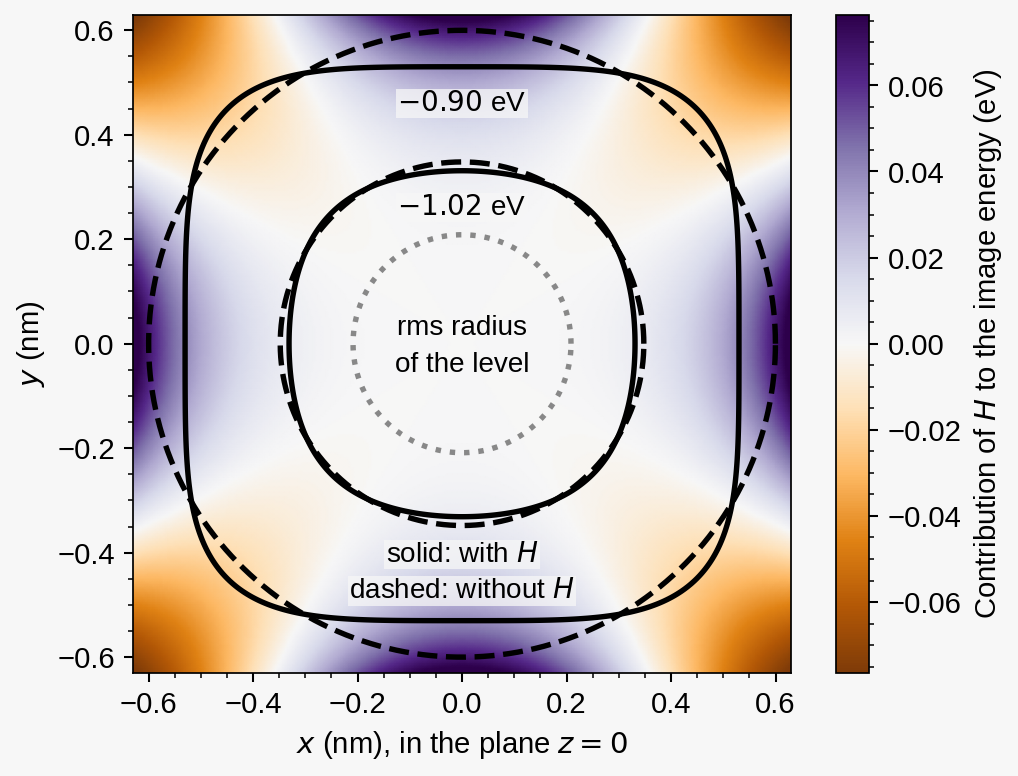

Put a unit point charge at the centre of a cubic cell, 1.26 nm wide, repeat the cell periodically, and neutralise it with a uniform background. The solid contours give the energy of a second, like unit charge due to the images and background alone, in a medium of relative permittivity 3.

Start with the background. Its density is constant, so Poisson's equation fixes a constant, positive Laplacian for this energy. Cubic symmetry forbids linear terms and allows only one quadratic term, proportional to $r^2$, where $r$ is the distance from the centre. A constant plus this term gives the dashed circles.

The remainder, $H$, has zero Laplacian and vanishes at the centre. Its first term compatible with the cube is of fourth order:

$$H\approx c\left(x^4+y^4+z^4-\tfrac35r^4\right).$$

The nearest images lie along the axes and repel the second charge, so $c>0$. There a given energy is reached closer in, and the solid contour is pushed inside its circle. Along the diagonals it bulges out. The two curves cross where the colour fades to white.

The white also tests the formula. Whatever the size of $c$, it predicts straight white lines through the centre, 32° from the nearest axis, meeting the border 0.39 nm from the middle of an edge. On the map they meet it at about 0.36 nm: higher-order terms bend them only slightly, even this far out.

Now follow the dotted circle, the rms radius of a model vacancy's level. Averaged around it, the formula leaves $+\tfrac{3}{20}cr^4$, so purple wins in this plane. The missing orange lies above and below, strongest towards the cube's body diagonals, where $H\approx-\tfrac4{15}cr^4$. Over the whole sphere the average is exactly zero, as for any function with zero Laplacian throughout the sphere and zero value at its centre.

A spherical defect charge confined within half a cell width therefore gains no image energy from $H$, at fixed density. Only the dashed part counts: the constant enters through the total charge, and the $r^2$ term also through the charge's spread.